\section*{Claim, model and conventions}

I want to show that the $l=1$ Landau parameters of a translation-invariant Fermi liquid whose interaction depends on the particle positions alone obey
\begin{equation}
1+\frac{F_1^a}{3}\le\frac{m^*}{m}=1+\frac{F_1^s}{3},
\qquad\text{hence}\qquad F_1^a\le F_1^s .
\label{claim}
\end{equation}
The model has $N$ fermions of mass $m$ in a periodic cube of volume $L^3$, half of them in each of two internal states $\sigma=\pm1$, at zero temperature:
\begin{equation}
H=\sum_j\frac{p_j^2}{2m}+\sum_{i<j}V(\mathbf r_i-\mathbf r_j).
\label{H}
\end{equation}
$V$ is smooth, short-ranged, even and independent of spin and velocity. For lithium-6 the label $\sigma$ stands for two internal states of the atom, and $H$ conserves the number in each. I assume that the ground state is a normal, unpolarised and stable Fermi liquid.

For a change $\delta n_{\mathbf k\sigma}$ of the quasiparticle occupation I write
\begin{equation}
\delta E=\sum_{\mathbf k\sigma}\varepsilon_{\mathbf k}\,\delta n_{\mathbf k\sigma}
+\frac{1}{2L^3}\sum_{\mathbf k\sigma,\mathbf k'\sigma'}
\left(f^s+\sigma\sigma' f^a\right)\delta n_{\mathbf k\sigma}\delta n_{\mathbf k'\sigma'} .
\label{landau}
\end{equation}
On the Fermi surface $f^{s,a}=\sum_l f_l^{s,a}P_l(\cos\theta)$, where $\theta$ is the angle between $\mathbf k$ and $\mathbf k'$. I set $F_l^{s,a}=N(0)f_l^{s,a}$, with $N(0)=m^*k_F/\pi^2\hbar^2$ counting both spins. With $v_F=\hbar k_F/m^*$ and $n=k_F^3/3\pi^2$ this gives $N(0)v_F^2/3=n/m^*$.

\section*{Route A: spectral weight of the spin density}

\textbf{The total weight.} I take the Hermitian operator $S=\sum_j\sigma_j\cos(qx_j)$, with $qL$ a multiple of $2\pi$. For eigenstates $|\nu\rangle$ with excitation energies $E_\nu$ above the ground state $|0\rangle$, writing out the double commutator gives
\begin{equation}
2\sum_\nu E_\nu|\langle\nu|S|0\rangle|^2=\langle0|[S,[H,S]]|0\rangle .
\end{equation}
$V$ commutes with $S$, because it contains positions alone. The kinetic energy contributes $(\hbar^2/m)\sum_j(\partial_{x_j}S)^2=(\hbar^2q^2/m)\sum_j\sin^2(qx_j)$, since $\sigma_j^2=1$. In a homogeneous liquid the mean of $\sin^2$ is $1/2$, so
\begin{equation}
M\equiv\sum_\nu E_\nu|\langle\nu|S|0\rangle|^2=\frac{N\hbar^2q^2}{4m}.
\label{fsum}
\end{equation}

\textbf{The quasiparticle weight.} I drive the liquid with a potential $\sigma U$ that varies as $e^{i(qx-\omega t)}$. With $\delta n_{\mathbf k\sigma}=\sigma(-\partial n^0/\partial\varepsilon)\,\eta(\mu)$ and $\mu=k_x/k$, the collisionless Landau equation reads
\begin{equation}
\omega\eta=qv_F\mu\left[\eta+U+\sum_lF_l^aP_l(\mu)\langle P_l\eta\rangle\right],
\label{kin}
\end{equation}
where the brackets average over directions. I expand in $1/\omega$. The first order is $\eta=qv_F\mu U/\omega$, whose average vanishes. Put back on the right, it meets the $l=1$ interaction with $\langle\mu^2\rangle=1/3$, and the second order is $(qv_F)^2\mu^2(1+F_1^a/3)U/\omega^2$. The spin density $\delta s=N(0)\langle\eta\rangle$ therefore starts as
\begin{equation}
\delta s=\frac{n}{m^*}\left(1+\frac{F_1^a}{3}\right)\frac{q^2}{\omega^2}\,U .
\label{tail}
\end{equation}

To read a first moment from this tail I use the spectral form of linear response to a standing wave $\sigma U\cos(qx)$:
\begin{equation}
\frac{\delta\langle S\rangle}{U}=\sum_\nu\frac{2E_\nu|\langle\nu|S|0\rangle|^2}{(\hbar\omega)^2-E_\nu^2}.
\end{equation}
Its leading tail is $2M/(\hbar\omega)^2$, and $\delta\langle S\rangle=L^3\delta s/2$. Landau's response, treated as a closed problem, thus carries the moment
\begin{equation}
M_{\rm qp}=\frac{N\hbar^2q^2}{4m^*}\left(1+\frac{F_1^a}{3}\right).
\label{qp}
\end{equation}

\textbf{The bound.} I split the sum in (\ref{fsum}) at an excitation energy $E_c$ and let $q\to0$ first, then $E_c\to0$. The premise of Landau theory is that, in this order of limits, the states below $E_c$ supply $M_{\rm qp}$ at order $q^2$. The states above $E_c$ supply a sum of non-negative terms. Hence $M_{\rm qp}\le M$ at order $q^2$, which is
\begin{equation}
\frac{n}{m^*}\left(1+\frac{F_1^a}{3}\right)\le\frac nm .
\label{boundA}
\end{equation}

\textbf{The density channel.} To finish I need $m^*/m$. I repeat the steps with $C=\sum_j\cos(qx_j)$, which replaces $F_1^a$ by $F_1^s$. Now I can show that the weight above $E_c$ drops out. Let $K=[H,[H,C]]$, so that $\langle\nu|K|0\rangle=E_\nu^2\langle\nu|C|0\rangle$. The interaction part of $K$ is
\begin{equation}
-\frac{\hbar^2q}{m}\sum_{i<j}\frac{\partial V(\mathbf r_i-\mathbf r_j)}{\partial x_i}
\left[\sin(qx_i)-\sin(qx_j)\right].
\label{force}
\end{equation}
The bracket is at most $q|x_i-x_j|$ in size, so this part is of order $q^2$. The kinetic part is of order $q^2$ as well, because each commutator with $p^2$ differentiates the cosine once more. I assume that the variance of $K$ is extensive, as it is for short-ranged correlations. Then
\begin{equation}
\sum_{E_\nu>E_c}E_\nu|\langle\nu|C|0\rangle|^2
=\sum_{E_\nu>E_c}\frac{|\langle\nu|K|0\rangle|^2}{E_\nu^3}
\le\frac{\langle0|K^\dagger K|0\rangle}{E_c^3}=O(Nq^4).
\end{equation}
At order $q^2$ the quasiparticles carry all the density weight, and $1+F_1^s/3=m^*/m$. With (\ref{boundA}) this proves (\ref{claim}).

The same calculation shows where the spin channel differs. For $S$ the bracket in (\ref{force}) becomes $\sigma_i\sin(qx_i)-\sigma_j\sin(qx_j)$. For opposite spins the two terms add, the operator stays of order $q$, and weight of order $q^2$ above $E_c$ is allowed.

\section*{Route B: energy of a spin-dependent twist}

Here I use no response function and no sum over excited states. I compare two energies.

\textbf{The trial energy.} I choose $N$ so that at fixed $L$ the periodic ground state $|0\rangle$, of energy $E_0$, is unique and separated from the next state by a gap. I then change the boundary condition: when particle $j$ goes once around in $x$, the wave function gains the phase $\sigma_j\kappa L$. The state $W|0\rangle$ with
\begin{equation}
W=\exp\left(i\kappa\sum_j\sigma_jx_j\right)
\end{equation}
meets this condition. $W$ commutes with $V$ and shifts each momentum, $W^\dagger p_{x,j}W=p_{x,j}+\hbar\kappa\sigma_j$. Its energy is
\begin{equation}
\langle0|W^\dagger HW|0\rangle=E_0+\frac{\hbar\kappa}{m}\Big\langle0\Big|\sum_j\sigma_jp_{x,j}\Big|0\Big\rangle+\frac{N\hbar^2\kappa^2}{2m}.
\end{equation}
The linear term vanishes, since the unique ground state has definite parity and the momenta are odd under inversion. The variational principle gives, for the ground-state energy $E(\kappa)$ under the twist,
\begin{equation}
E(\kappa)-E_0\le\frac{N\hbar^2\kappa^2}{2m}.
\label{var}
\end{equation}

\textbf{The Landau energy.} Under the twist the allowed wavevectors are $2\pi\mathbf l/L+\sigma\kappa\hat{\mathbf x}$ with integer $\mathbf l$. For small enough $\kappa$ the gap keeps the set of occupied $\mathbf l$ fixed, so the two Fermi spheres move by $+\kappa$ and $-\kappa$. The local Hamiltonian is unchanged, hence (\ref{landau}) applies with the same $\varepsilon$ and $f$. I take $\kappa\to0$ at fixed $L$ and then $L\to\infty$, so that sums over $\mathbf k$ become integrals.

The first term of (\ref{landau}) is $\frac12\kappa^2\sum\partial^2\varepsilon/\partial k_x^2$ over the occupied states. Gauss's theorem turns it into a surface integral:
\begin{equation}
\frac{\delta E_1}{L^3}=2\,\frac{k_F^2}{8\pi^3}\int d\Omega\,\frac{\hbar v_F\kappa^2\cos^2\gamma}{2}
=\frac{n\hbar^2\kappa^2}{2m^*},
\end{equation}
with $\gamma$ the angle from the $x$ axis. In the second term each sphere contributes the surface displacement $\sigma\kappa\cos\gamma$. The sum over spins removes $f^s$ and leaves $4f^a$:
\begin{equation}
\frac{\delta E_2}{L^3}=2\left(\frac{k_F^2}{8\pi^3}\right)^2\kappa^2
\int d\Omega\,d\Omega'\,f^a(\cos\theta)\cos\gamma\cos\gamma' .
\end{equation}
The addition theorem selects $l=1$, and the double integral is $(4\pi)^2f_1^a/9$. In terms of $F_1^a$,
\begin{equation}
\frac{\delta E_2}{L^3}=\frac{n\hbar^2\kappa^2}{2m^*}\,\frac{F_1^a}{3}.
\end{equation}
Together,
\begin{equation}
E(\kappa)-E_0=\frac{N\hbar^2\kappa^2}{2m^*}\left(1+\frac{F_1^a}{3}\right).
\label{stiff}
\end{equation}
Inserting this in (\ref{var}) and dividing by $N\hbar^2\kappa^2/2$ gives $1+F_1^a/3\le m^*/m$.

\textbf{The equal twist.} I now give both spins the same phase, replacing $\sigma_j$ by 1 in $W$. The Landau energy is (\ref{stiff}) with $F_1^s$. The total momentum $P_x$ commutes with $H$, and $P_x|0\rangle=0$ because $|0\rangle$ is unique and has definite parity. Therefore
\begin{equation}
HW|0\rangle=W\left(H+\frac{\hbar\kappa}{m}P_x+\frac{N\hbar^2\kappa^2}{2m}\right)|0\rangle
=\left(E_0+\frac{N\hbar^2\kappa^2}{2m}\right)W|0\rangle .
\end{equation}
The trial state is an eigenstate, and for small $\kappa$ the gap makes it the twisted ground state. The bound becomes the equality $1+F_1^s/3=m^*/m$, and (\ref{claim}) follows again.

\section*{The form on a lattice}

I add an inversion-symmetric periodic potential to (\ref{H}), let $m$ remain the bare mass, and assume one spherical Fermi surface with $n_F=k_F^3/3\pi^2$. The added potential commutes with $S$, $C$ and $W$, so both upper bounds survive. It does not conserve momentum, so the equality in the density channel is lost. The quasiparticle side now carries $n_F$, while the other side counts all particles:
\begin{equation}
\frac{n_F}{m^*}\left(1+\frac{F_1^{s,a}}{3}\right)\le\frac nm .
\end{equation}
If the sphere encloses the occupied states and no filled bands lie below, $n_F=n$ and $1+F_1^{s,a}/3\le m^*/m$. With filled bands the factor $n/n_F$ has to stay.

\section*{Lithium-6 gas to order $(k_Fa)^2$}

I test (\ref{claim}) on a model gas with a weak repulsive $V$ of scattering length $a>0$, at low density for fixed range. With $g=4\pi\hbar^2a/m$ absorbing the two-body part of the second-order energy, the interaction energy is
\begin{equation}
\frac g{L^3}\sum n_{1\uparrow}n_{2\downarrow}
-\frac{g^2}{L^6}\sum\frac{n_{1\uparrow}n_{2\downarrow}(n_{3\uparrow}+n_{4\downarrow})}
{\varepsilon_1+\varepsilon_2-\varepsilon_3-\varepsilon_4},
\end{equation}
with $\mathbf k_1+\mathbf k_2=\mathbf k_3+\mathbf k_4$ and principal values. The term with four occupations is odd under exchange of the initial and final pair and drops out.

Two derivatives with respect to occupations give $f$. I write $s=\sin(\theta/2)$, $\ell=\ln[(1+s)/(1-s)]$ and $\rho=mk_F/2\pi^2\hbar^2$. Two sums occur. The particle-hole sum has momentum transfer $2k_Fs$:
\begin{equation}
A(s)=\int_0^1\frac{y}{2s}\ln\left|\frac{s+y}{s-y}\right|dy=\frac12+\frac{1-s^2}{4s}\,\ell .
\end{equation}
The particle-particle sum runs over a Fermi sphere seen from half the pair momentum, $k_Fc$ with $c=\cos(\theta/2)$:
\begin{equation}
B(s)=\int_0^{1-c}\frac{y^2\,dy}{s^2-y^2}
+\int_{1-c}^{1+c}\left[\frac{y^2}{2(s^2-y^2)}+\frac{y}{4c}\right]dy
=-\frac12+\frac s4\,\ell .
\end{equation}
Then
\begin{equation}
f^{\uparrow\uparrow}=g^2\rho A,\qquad f^{\uparrow\downarrow}=g+g^2\rho\,(A-2B).
\end{equation}
To this order $F^{s,a}=\rho(f^{\uparrow\uparrow}\pm f^{\uparrow\downarrow})$ and $g\rho=2k_Fa/\pi$. The constant $g$ has no $l=1$ part. Projecting with $F_1=6\int_0^1s(1-2s^2)F\,ds$ I find
\begin{align}
F_1^s&=\frac{8}{5\pi^2}(7\ln2-1)(k_Fa)^2,\\
F_1^a&=-\frac{8}{5\pi^2}(2+\ln2)(k_Fa)^2,\\
F_1^s-F_1^a&=\frac{8}{5\pi^2}(1+8\ln2)(k_Fa)^2>0 .
\end{align}
The inequality holds, and it is strict for $a\ne0$ at this order.

For numbers I take atoms of mass 6.015~amu at a total density of 10¹²~cm$^{-3}$ and an assumed scattering length of 50~nm. The model then has $k_Fa=$ 0.155, $F_1^s=$ 0.0149, $F_1^a=$ −0.0104 and $m^*=$ 6.0450~amu. By (\ref{fsum}) and (\ref{qp}), the fraction of the spin-density moment outside the quasiparticle part is
\begin{equation}
1-\frac{m}{m^*}\left(1+\frac{F_1^a}{3}\right)=\frac{F_1^s-F_1^a}{3+F_1^s},
\end{equation}
which is 0.842 percent here.

The bound $m^*/m=1+F_1^s/3$ rises above one while the spin-channel value $1+F_1^a/3$ falls below it, so the gap between them widens as $k_Fa$ grows. Both curves are the results to order $(k_Fa)^2$, and the vertical line marks the model gas at $k_Fa=$ 0.155.

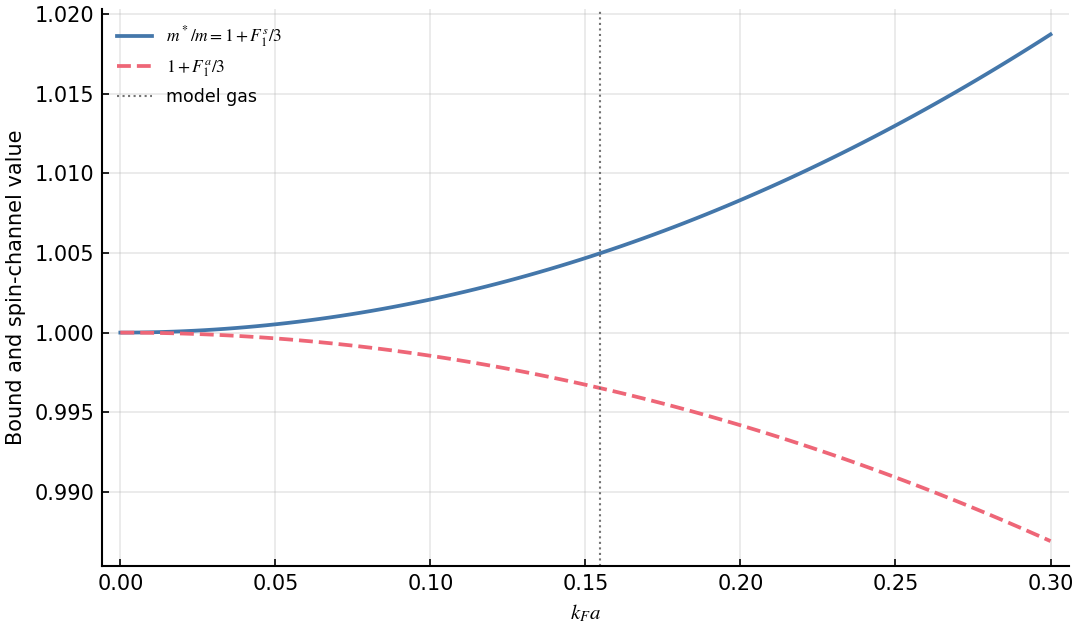

\section*{What each route assumes}

\textbf{Both routes} need a normal Fermi liquid as the ground state and an interaction that commutes with the local spin density.  The equality for $m^*/m$ needs momentum conservation as well.

\textbf{Route A} assumes that
\begin{itemize}
\item the collisionless Landau equation gives the low-energy first moment at order $q^2$, with $q\to0$ taken before $E_c\to0$;
\item the liquid is stable, so that Landau's response has a spectral form with real excitation energies;
\item the variance of $K$ is extensive, which enters the density channel.
\end{itemize}
The sign of the inequality comes from $E_\nu|\langle\nu|S|0\rangle|^2\ge0$.

\textbf{Route B} assumes that
\begin{itemize}
\item the finite system has a unique ground state with a gap and definite parity;
\item quasiparticle labels follow the twisted boundary condition at fixed occupation;
\item $\varepsilon$ and $f$ are smooth enough for sums to become integrals when $\kappa\to0$ precedes $L\to\infty$.
\end{itemize}
The sign of the inequality comes from the variational principle. This route needs the energy functional (\ref{landau}), but neither the kinetic equation (\ref{kin}) nor a division of the excitation spectrum.